A Hubbard dimer with one external level: parameters from imaginary-time data

The data. A dimer with two electrons is coupled to one empty external level. The second-order energy of this system is E₂ = −∫₀^∞ F(τ) dτ, where τ is imaginary time divided by ħ and has the unit 1/eV. The following values of F at τ = kΔ, with Δ = 0.5 eV⁻¹, were made for this exercise and rounded to six decimals:

  F₀ = 0.250000 eV²
  F₁ = 0.090931 eV²
  F₂ = 0.035080 eV²
  F₃ = 0.013860 eV²

Each value may be off by at most η = 5 × 10⁻⁷ eV². Sought are the hopping t, the repulsion U, the external level energy ε and the coupling γ, all taken as positive, and then E₂.

Comment 1, on "the zeroth-order Hamiltonian"

The site energies are set to zero. The active Hamiltonian is

  H_act = −t Σσ (a₁σ†a₂σ + a₂σ†a₁σ) + U Σᵢ nᵢ↑nᵢ↓.

With e†σ creating an electron in the external level, the Dyall Hamiltonian and the perturbation are

  H_D = H_act + ε Σσ e†σeσ,  V = γ Σσ (e†σa₁σ + a₁σ†eσ).

The reference |0⟩ is the two-electron ground state of H_act, with energy E₀ and the external level empty. Hence H_D|0⟩ = E₀|0⟩. Every component of V|0⟩ has one electron outside, so ⟨0|V|0⟩ = 0 and one excitation class carries all of E₂:

  E₂ = −⟨0|V (H_D − E₀)⁻¹ V|0⟩.

"Uncontracted" means that the inverse acts on V|0⟩ in the full space of H_D, without replacing the class by a fixed set of contracted functions.

Comment 2, on "insert the Laplace integral"

For a positive number d, 1/d = ∫₀^∞ exp(−dτ) dτ. Applied to each eigenvalue of H_D − E₀, this gives the operator form, provided that the eigenvalues reached by V|0⟩ are positive. The condition concerns H_D − E₀. It does not require H_act − E₀ to be positive, because E₀ belongs to two active electrons while the propagated state has one. Comment 8 shows that the present data are such a case.

Comment 3, on "the external energies factorise"

H_act commutes with the external number operator. Therefore

  exp(−(H_D − E₀)τ) e†σa₁σ|0⟩ = exp(−ετ) e†σ exp(−(H_act − E₀)τ) a₁σ|0⟩.

States with different external spin are orthogonal, so the integrand is

  F(τ) = γ² exp(−ετ) C(τ),
  C(τ) = Σσ ⟨0|a₁σ† exp(−(H_act − E₀)τ) a₁σ|0⟩.

For a general class with diagonal external energies, ε becomes Δε, the energies of the external orbitals filled minus those of the orbitals emptied, and γa₁σ becomes the active operator v that accompanies this change. The contributions are then summed over external configurations.

Comment 4, on "no four-body density matrix is needed"

The derivative of ⟨0|v† exp(−(H_act − E₀)τ) v|0⟩ at τ = 0 is −⟨0|v†[H_act, v]|0⟩. Let v hold three active operators and H_act be two-body. The commutator removes at least one pair, which leaves up to 3 + 3 + 4 − 2 = 8 operators, a four-body density matrix. The information is thus present in the function. Propagating the vector v|0⟩ and taking its overlap with the starting vector yields the function without that matrix being formed.

In the dimer v holds one operator, and the same count gives a two-body quantity:

  C′(0) = −tP + 2Ud, with P = Σσ⟨a₁σ†a₂σ⟩ and d = ⟨n₁↑n₁↓⟩.

Comment 5, on "evaluate the active Green function"

Let a±σ = (a₁σ ± a₂σ)/√2, with one-electron energies ∓t, and let D± be the states with two electrons in the orbital ±. In the basis D₊, D₋ the diagonal elements of H_act are U/2 − 2t and U/2 + 2t, and the off-diagonal element is U/2. With R = √(U² + 16t²) and m = 4t/R, the lower solution is

  E₀ = (U − R)/2,  |0⟩ = c₊D₊ − c₋D₋,  c±² = (1 ± m)/2.

Removing an electron from D₊ leaves energy −t, and removing one from D₋ leaves +t. The two remainders are orthogonal, so no cross term survives. The factor 1/2 from a₁σ cancels against the two spins:

  C(τ) = c₊² exp((E₀ + t)τ) + c₋² exp((E₀ − t)τ).

Consequently F(τ) = A exp(−aτ) + B exp(−bτ), where

  A = γ²(1 + m)/2,  B = γ²(1 − m)/2,
  a = ε − t − E₀,  b = ε + t − E₀.

Integration gives E₂ = −(A/a + B/b) for a > 0.

Comment 6, on "read the two exponentials off the data"

Put x = exp(−aΔ) and y = exp(−bΔ). Then Fₖ = Axᵏ + Byᵏ, and both x and y solve z² − Sz + Π = 0. Multiplying this equation by the powers of z and adding the two exponentials gives

  F₂ = SF₁ − ΠF₀,  F₃ = SF₂ − ΠF₁.

With D = F₀F₂ − F₁² the solution is

  S = (F₀F₃ − F₁F₂)/D,  Π = (F₁F₃ − F₂²)/D.

Since t > 0, a < b, and x is the larger root. The data give x = 0.40087 and y = 0.14770. The weights follow from F₀ and F₁:

  A = (F₁ − yF₀)/(x − y) = 0.21332 eV²
  B = (xF₀ − F₁)/(x − y) = 0.036684 eV²

Substitution shows D = AB(x − y)². At U = 0 one has m = 1 and B = 0, so D vanishes and this inversion has no unique answer.

Imaginary time τ is varied in the plot of F(τ) and its two exponential parts, with A, B, x and y held at the values found above. The sum passes through the four data. It approaches the A part as τ grows, because the B part decays faster.

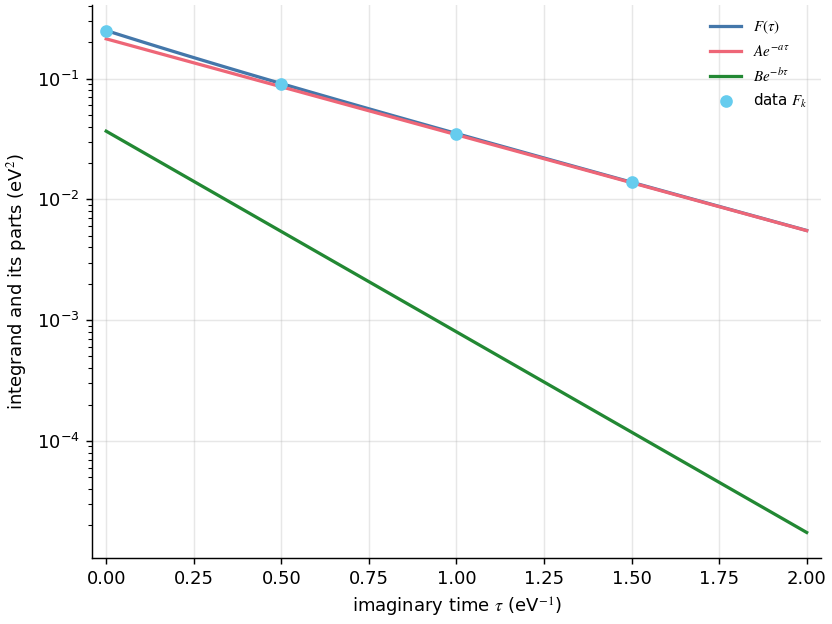

Comment 7, on "return to the Hamiltonian"

The rates are a = −ln x/Δ = 1.8282 eV and b = −ln y/Δ = 3.8251 eV. The weights give m = 1 − 2B/F₀ = 0.7065. With q = √(1 − m²), which equals U/R for U > 0,

  γ = √F₀
  t = (b − a)/2
  U = 4tq/m
  E₀ = −2tm/(1 + q)
  ε = (a + b)/2 + E₀.

The sign of U is a premise here, because m fixes U² alone. Replacing (U, ε) by (−U, ε − U) lowers E₀ by U and leaves a, b, A and B unchanged. The same four data therefore also fit an attractive dimer with U = -4.0002 eV and ε = -1.9998 eV. Both solutions have the same E₂.

Comment 8, on "how the errors carry through"

To first order, the change of each datum is

  δFₖ = xᵏδA + yᵏδB + kAxᵏ⁻¹δx + kByᵏ⁻¹δy.

Take any cubic f(z) = Σfₖzᵏ and sum over k = 0 to 3:

  Σfₖ δFₖ = f(x)δA + f(y)δB + A f′(x)δx + B f′(y)δy.

A cubic can be chosen so that one unknown remains. With w = x − y:

  f = (z − x)(z − y)² gives δx = Σfₖ δFₖ/(Aw²)
  f = (z − y)(z − x)² gives δy = Σfₖ δFₖ/(Bw²)
  f = (z − x)²(2z + x − 3y)/w³ gives δB = Σfₖ δFₖ

The last cubic has value 1 and slope 0 at y, and value 0 and slope 0 at x. Since A + B = F₀, δA = δF₀ − δB. The remaining steps are derivatives of the formulas in Comment 7:

  δa = −δx/(xΔ),  δb = −δy/(yΔ)
  δt = (δb − δa)/2
  δm = −2δB/F₀ + 2BδF₀/F₀²
  δU = Uδt/t − 4tδm/(m²q)
  δE₀ = E₀δt/t − 2tδm/(q(1 + q))
  δε = (δa + δb)/2 + δE₀
  δγ = δF₀/(2γ)

Each result has the form δU = ΣUₖδFₖ. For independent errors with |δFₖ| ≤ η, the largest first-order change is ηΣ|Uₖ|, reached when every δFₖ has size η and the sign of Uₖ. This gives

  t = 0.9984 eV, with bound 0.0031 eV
  U = 4.0002 eV, with bound 0.0015 eV
  ε = 2.0005 eV, with bound 0.0008 eV
  γ = 0.5000 eV, with bound 5.0 × 10⁻⁷ eV

The order of operations matters. If the bounds on t and m are formed first and then added in the formula for δU, the result is 0.0235 eV, more than ten times the bound above. The errors of t and m come from the same four data and largely cancel in U. The coefficients of each δFₖ must be combined before absolute values are taken.

As a check on the linear step, the least favourable set of errors for U can be sent through the full inversion. It moves U by 0.00148 eV, against the first-order value 0.00148 eV.

The inferred active rate −t − E₀ is -0.1723 eV, with bound 0.0011 eV. It is negative throughout this first-order interval, so the bonding part of C(τ) grows with τ. The external factor exp(−ετ) turns the growth into decay, since a is positive. This is the case announced in Comment 2.

Comment 9, on "integrate to obtain E₂"

The two exponentials supply the integrand beyond the last datum, so the integral can be taken to infinity within the model:

  E₂ = −(A/a + B/b) = -0.126270 eV.

Its error follows from the same coefficients:

  δE₂ = −δA/a − δB/b + Aδa/a² + Bδb/b².

The resulting bound is 2.3 × 10⁻⁶ eV. Relative to the value itself, it is less than a tenth of the relative bound on U. The four data therefore fix the second-order energy more tightly than they fix the repulsion.